# How far can you trust a static formula?

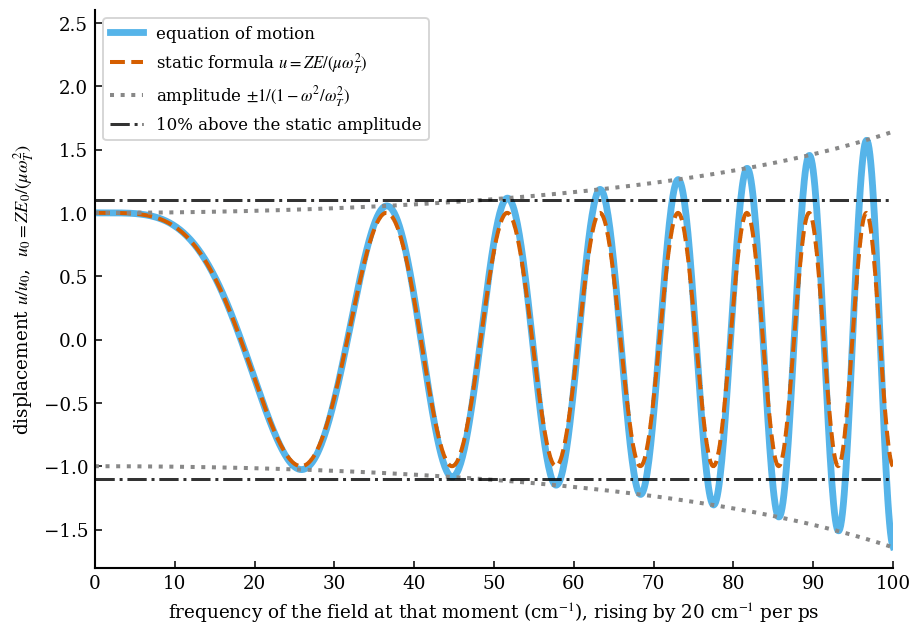

An electric field inside a salt crystal pushes the sodium ions one way and the chloride ions the other. If the field is constant, the relative displacement is $u = ZE/(\mu\omega_T^2)$: field $E$ times effective charge $Z$, divided by a spring constant. Here $\mu$ is the reduced mass of the ion pair and $\omega_T$ the natural frequency of the vibration, about 160 cm⁻¹ for NaCl. The figure tests this formula on a field that oscillates faster and faster, using a calculated model without friction.

## Read the turning points

The horizontal axis is also a clock: at 20 cm⁻¹ per picosecond, the full width lasts 5 ps. That is why the waves crowd together towards the right.

Now compare the solid blue curve (the full motion) with the dashed orange one (the static formula). Their crests line up all the way across, so the formula gets the timing right. What it misses is the height, so judge it at crests and troughs.

The two dash-dotted lines mark a swing 10% larger than the static one. Follow the blue curve from the left and find the last turning point that stays between these lines, then the first that pokes out. The limit of the formula lies between those two. The dotted curve, which gives the amplitude for a steady frequency, pins it down where it crosses the dash-dotted line. You can use it because the blue turning points touch it: the sweep is slow enough for the ions to keep up.

## Turn the crossing into a rule

At a crest, the spring must do more than balance the field. It must also turn the moving ions back, which takes an extra force $\mu\omega^2u$, where $\omega$ is the frequency of the field. A stronger pull needs a longer stretch, so the amplitude grows by the factor

$$\frac{1}{1-\omega^2/\omega_T^2}.$$

Set this equal to 1.1:

$$\frac{\omega}{\omega_T}=\sqrt{1-\frac{1}{1.1}}\approx0.30 .$$

For NaCl this means $0.30\times160\approx48$ cm⁻¹. Check it against your crossing.

The same step with 1.01 gives $\omega/\omega_T\approx0.10$, or 16 cm⁻¹. A tenfold stricter tolerance costs only about a factor of three in frequency, because the error starts out as the square of $\omega/\omega_T$.

That square law has its own limit. Doubling the frequency from 48 to 96 cm⁻¹ should make the excess four times larger, about 40%. Read the height of the last blue crest, near 97 cm⁻¹: it stands clearly above 1.4, because the shrinking denominator has taken over.

**Range:** the static formula is good to 10% from zero up to about $0.3\,\omega_T$, and to 1% up to about $0.1\,\omega_T$.